Self-dual decomposition of the electromagnetic field tensor

1. Premises and conventions

Spacetime is flat, with x^μ = (ct, x, y, z) and metric diag(+1, −1, −1, −1). Units are SI. Greek indexes run over 0 to 3, lower-case Latin indexes over 1 to 3, and capital (spinor) indexes over 1, 2. Repeated indexes are summed. The Levi-Civita symbols have ε_123 = +1 and ε_0123 = −1. An asterisk denotes complex conjugation. The dot product a·b = a_k b_k contains no conjugation.

The real fields E and B form the antisymmetric tensor

f_0k = E_k/c,  f_kl = −ε_klm B_m.  (1)

Raising indexes gives f^0k = −E_k/c and f^kl = f_kl. Lorentz transformations Λ are proper, orthochronous and active: they move the field and leave the axes fixed. With x′ = Λx,

f′^μν(x′) = Λ^μ_κ Λ^ν_λ f^κλ(x).  (2)

2. Duality

Define the dual tensor ⋆f_μν = ½ ε_μνκλ f^κλ. Then ⋆f_01 = −f^23 = B_1 and ⋆f_23 = −f^01 = E_1/c. The other components follow by cyclic permutation. By (1), ⋆ makes the replacement

E → cB,  cB → −E.

Applying it twice gives ⋆⋆ = −1, so ½(1 ± i⋆) are complementary projectors on complex antisymmetric tensors. Hence

f = f⁺ + f⁻,  f^± = ½(f ± i⋆f),  i⋆f^± = ±f^±.  (3)

Call f⁺ self-dual and f⁻ anti-self-dual. Since f is real, f⁻ = (f⁺)*. Inserting (1),

f⁺_0k = F_k/(2c),  f⁺_kl = iε_klm F_m/(2c),  F = E + icB.  (4)

The complex vector F thus carries all six real components of f. Because det Λ = 1, ε_μνκλ is invariant and ⋆ commutes with (2). Therefore F and F* transform without mixing. Space inversion, E → −E and B → B, sends F to −F* and exchanges the two parts.

3. Spinor form

The Pauli matrices obey, for complex vectors a and b,

(a·σ)(b·σ) = a·b + i(a×b)·σ.  (5)

Put σ_μ = (1, σ) and σ̃_μ = (1, −σ). To a four-vector assign the Hermitian matrices X = x^μ σ_μ and X̃ = x^μ σ̃_μ. Then det X = x_μ x^μ, and

X′ = S X S†,  det S = 1,  (6)

preserves hermiticity and the interval. By the covering theorem for SL(2,C), each Λ arises in this way from one pair ±S.

Let ε, bare or with spinor indexes, be the antisymmetric 2×2 matrix with ε_12 = 1. Multiplying out shows that any 2×2 matrix Q obeys QεQᵀ = (det Q)ε and has the adjugate εQᵀε⁻¹. The adjugate of X is X̃, and taking adjugates reverses products. It follows that

σ̃_μ ε = εσ_μᵀ,  S⁻¹ε = εSᵀ,  X̃′ = (S†)⁻¹ X̃ S⁻¹.  (7)

For two four-vectors, (6) and (7) give XỸ → S XỸ S⁻¹. A rank-two tensor is a sum of products x^μ y^ν, so

Φ = (c/2) f^μν σ_μ σ̃_ν  obeys  Φ′ = SΦS⁻¹.  (8)

In f^μν σ_μ σ̃_ν the terms with a time index add up to 2E·σ/c. The spatial terms give ε_klm B_m σ_k σ_l = 2iB·σ by (5). Thus

Φ = F·σ.  (9)

Define φ = Φε. Its components are

φ_11 = −F_1 + iF_2,  φ_12 = φ_21 = F_3,  φ_22 = F_1 + iF_2.  (10)

By (7) and (8), φ′ = SΦS⁻¹ε = SφSᵀ. So φ_AB is a symmetric spinor, with one factor S for each index.

To rebuild the tensor, form

f_AȦBḂ = f^μν (σ_μ)_AȦ (σ_ν)_BḂ.

By (6), undotted indexes transform with S and dotted indexes with S*. This object changes sign when the pairs AȦ and BḂ are exchanged. Its part symmetric in AB is therefore antisymmetric in ȦḂ, and conversely. An antisymmetric 2×2 matrix is a multiple of ε, so

f_AȦBḂ = a_AB ε_ȦḂ + ε_AB b_ȦḂ,

with a and b symmetric. Multiply by ε_ȦḂ and sum over the dotted indexes. The b term drops out, and (7) gives

2a = f^μν σ_μ ε σ_νᵀ = f^μν σ_μ σ̃_ν ε = 2φ/c.

Since f^μν is real and the σ_μ are Hermitian, conjugation exchanges dotted and undotted indexes, so b = a*. The result is

c f_AȦBḂ = φ_AB ε_ȦḂ + ε_AB φ*_ȦḂ.  (11)

The first term is linear in F and represents cf⁺. The second is linear in F* and represents cf⁻.

4. Complex rotations

For a real unit vector n and a complex number w, take

S = exp(−iw n·σ/2) = cos(w/2) − i sin(w/2) n·σ.

Split F = F_∥ + F_⊥ along and across n. By (5), F_∥·σ commutes with n·σ and F_⊥·σ anticommutes with it. The first is unchanged by (8), while

S(F_⊥·σ)S⁻¹ = S²(F_⊥·σ) = (cos w F_⊥ + sin w n×F)·σ.

Hence

F′ = R(n, w)F = F_∥ + cos w F_⊥ + sin w n×F.  (12)

For real w = θ, S† = S⁻¹. The same algebra applied to (6) shows that Λ is the right-handed rotation by θ about n.

For w = iζ with ζ real, S = exp(ζ n·σ/2) is Hermitian. It leaves the components of x across n unchanged and sends X = 1 to cosh ζ + sinh ζ n·σ. This is the boost that gives a body at rest the velocity v = cβn, with β = tanh ζ and γ = cosh ζ. Using cos iζ = γ and sin iζ = iγβ,

F′ = R(n, iζ)F = F_∥ + γF_⊥ + iγβ n×F.  (13)

A boost of rapidity ζ is a rotation of F by the angle iζ. The real and imaginary parts of (13) leave E_∥ and B_∥ unchanged and give

E′_⊥ = γ(E_⊥ − v×B),  B′_⊥ = γ(B_⊥ + v×E/c²).

For general S, (8) defines a linear map F′ = RF. By (5), Φ² = (F·F)1, which (8) preserves, so RᵀR = 1. Since SL(2,C) is connected, det R = +1, and R lies in SO(3,C). If R = 1, then S commutes with all three Pauli matrices, so S = ±1 and Λ = 1. An injective homomorphism between connected Lie groups of equal real dimension, here six, is an isomorphism. The proper orthochronous Lorentz group is therefore isomorphic to SO(3,C).

5. Representation labels

Write an infinitesimal transformation as 1 − iθ n·J − iζ n·K. The Lorentz algebra is

[J_k, J_l] = iε_klm J_m,  [J_k, K_l] = iε_klm K_m,  [K_k, K_l] = −iε_klm J_m.

Consequently M = ½(J − iK) and N = ½(J + iK) are two commuting angular momenta. By convention, the label (j₁, j₂) means M² = j₁(j₁ + 1) and N² = j₂(j₂ + 1).

To first order in w, (12) reads

δF = w n×F = −iw(n·Σ)F,  (Σ_k)_lm = −iε_klm.

The Σ_k are spin-1 matrices, with Σ² = 2. On F, therefore, J = Σ and K = iΣ, so M = Σ and N = 0. On F* the angle is w*, so K = −iΣ, M = 0 and N = Σ. Equations (3) and (11) are thus the decomposition (1,0) ⊕ (0,1), with φ in (1,0) and φ* in (0,1).

6. Invariants

From (1) and the dual, f_μν f^μν = 2(B² − E²/c²) and ⋆f_μν f^μν = −4E·B/c. Hence

F·F = E² − c²B² + 2ic E·B = −(c²/2)(f_μν f^μν + i ⋆f_μν f^μν).  (14)

One complex invariant holds both real invariants.

It also classifies the nonzero fields at a point. If F·F ≠ 0, Φ has the distinct eigenvalues ±√(F·F) and is similar to √(F·F) σ_3. If F·F = 0 and F ≠ 0, Φ is nilpotent and similar to the 2×2 Jordan block with zero diagonal. In either case the similarity matrix can be scaled to determinant 1. By (8), two nonzero field values are then related by a Lorentz transformation if and only if their F·F agree. In particular, a nonzero B can be transformed away at a point precisely when F·F is real and positive there.

7. Maxwell equations

With charge density ρ and current density j, Maxwell's equations are

∇·E = ρ/ε₀,  ∇·B = 0,  ∂E/∂t = c²∇×B − j/ε₀,  ∂B/∂t = −∇×E.

Add ic times each equation for B to its partner for E. Since c²∇×B − ic∇×E = −ic∇×F,

∇·F = ρ/ε₀,  ∂F/∂t = −ic∇×F − j/ε₀.  (15)

By (5), these are the scalar and vector parts of one matrix equation,

(c⁻¹∂/∂t + σ·∇)Φ = (cρ − j·σ)/(cε₀).

The operator is ∂^μ σ̃_μ, and the right side is j^μ σ̃_μ/(cε₀) with j^μ = (cρ, j). By (7) and (8), both sides acquire (S†)⁻¹ on the left and S⁻¹ on the right, so the equation is covariant. Where ρ = 0 and j = 0,

i ∂F/∂t = c∇×F,  ∇·F = 0.  (16)

With p = −iħ∇, the definition of Σ gives (Σ·p)F = ħ∇×F. The first equation becomes iħ ∂F/∂t = c(Σ·p)F. For a plane wave exp(iq·r − iωt) with q ≠ 0, this requires ω = hc|q|, where the helicity h = 0, ±1 is the eigenvalue of Σ·q/|q|. The eigenvector with h = 0 is parallel to q and is excluded by ∇·F = 0. The positive-frequency modes of F therefore have helicity +1.

8. Field of a uniformly moving proton

Model the proton as a point charge e with no magnetic moment; the results below belong to this model. At rest at the origin it has the real field

F₀ = C r₀/|r₀|³,  C = e/(4πε₀).

Boost it along the unit vector ẑ, so that it follows z = vt. The event (t, x, y, z) is the image of one with rest position r₀ = (x, y, γs), where s = z − vt. Put D = |r₀| = √(x² + y² + γ²s²). Equation (13) gives

F = Cγ u/D³,  u = (x − iβy, y + iβx, s).  (17)

Thus E = Cγ(x, y, s)/D³ points away from the present position of the charge, and cB = β ẑ×E. Since u·u = (1 − β²)(x² + y²) + s² = D²/γ²,

F·F = C²/D⁴ = F₀·F₀.  (18)

This is real and positive, so E·B = 0 and |E| > c|B|.

To verify (16) for D > 0, put g = D∇D = (x, y, γ²s). Direct calculation gives

∇·u = 3,  g·u = D²,  ∇×u = 2iβẑ,  g×u = iβ(D²ẑ − γ²s u).

Therefore

∇·(u/D³) = (3D² − 3g·u)/D⁵ = 0,

∇×(u/D³) = −iβ(D²ẑ − 3γ²s u)/D⁵ = −iβ ∂(u/D³)/∂z.

Since F depends on z and t through s, ∂F/∂t = −cβ ∂F/∂z, and i ∂F/∂t = c∇×F follows.

Numerical illustration. Take β = 0.9 and the point x = 1 nm, y = 0, s = 0.5 nm. Then γ = 2.294, ζ = 1.472 and D = 1.522 nm. The rest field is

F₀ = (0.4086, 0, 0.4687) V/nm.

Rotation about ẑ by the angle iζ turns it into

F = (0.9374, 0.8437 i, 0.4687) V/nm.

The imaginary component is a magnetic field B_y = 2.81 T.

Here S = diag(exp(ζ/2), exp(−ζ/2)). So φ′ = SφSᵀ multiplies φ_11 by exp ζ = 4.359, divides φ_22 by the same factor and keeps φ_12. In agreement with (10), the moving charge has φ_11 = −1.781 V/nm and φ_22 = 0.09374 V/nm.

The invariant is

F·F = E² − c²B² = (1.0984 − 0.7118) V²/nm² = 0.3866 V²/nm²,

equal to the rest value C²/D⁴ = 0.3866 V²/nm². The Hermitian norm F*·F = E² + c²B² rises from that same rest value to 1.8102 V²/nm²: the matrix R(ẑ, iζ) is orthogonal but not unitary.

As the rapidity grows, E² and c²B² rise by equal amounts, so their difference F·F stays at 0.3866 V²/nm² while their sum F*·F climbs ever more steeply. The curves follow F = R(ẑ, iζ)F₀ for the proton, with the rest position held fixed at r₀ = (1, 0, 1.147) nm. The vertical line marks ζ = 1.472, the case β = 0.9 worked out above.

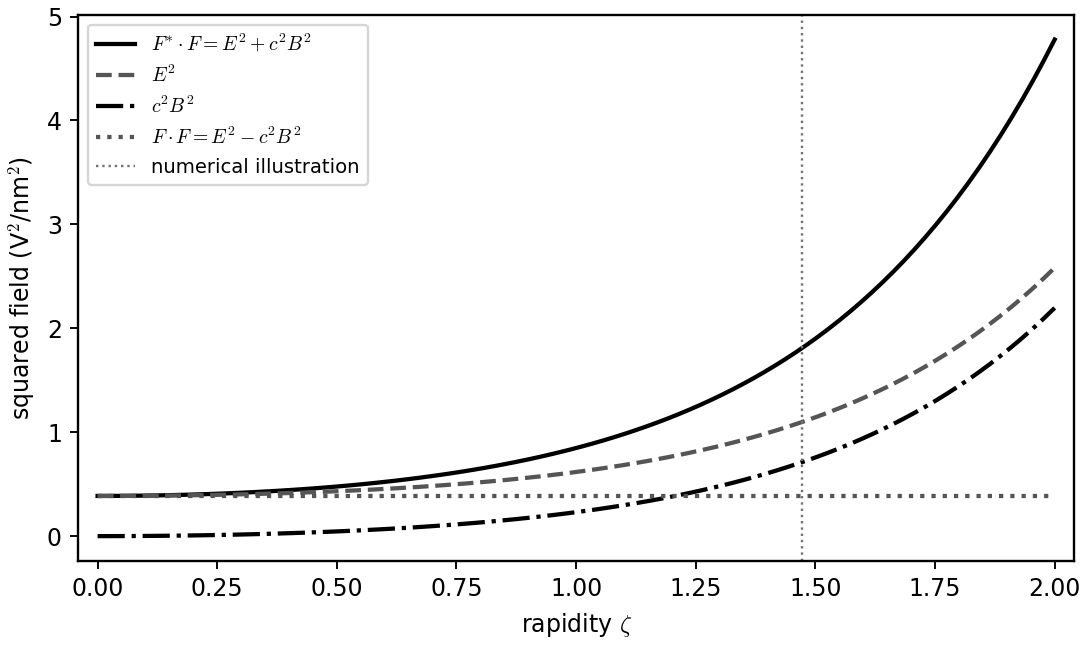

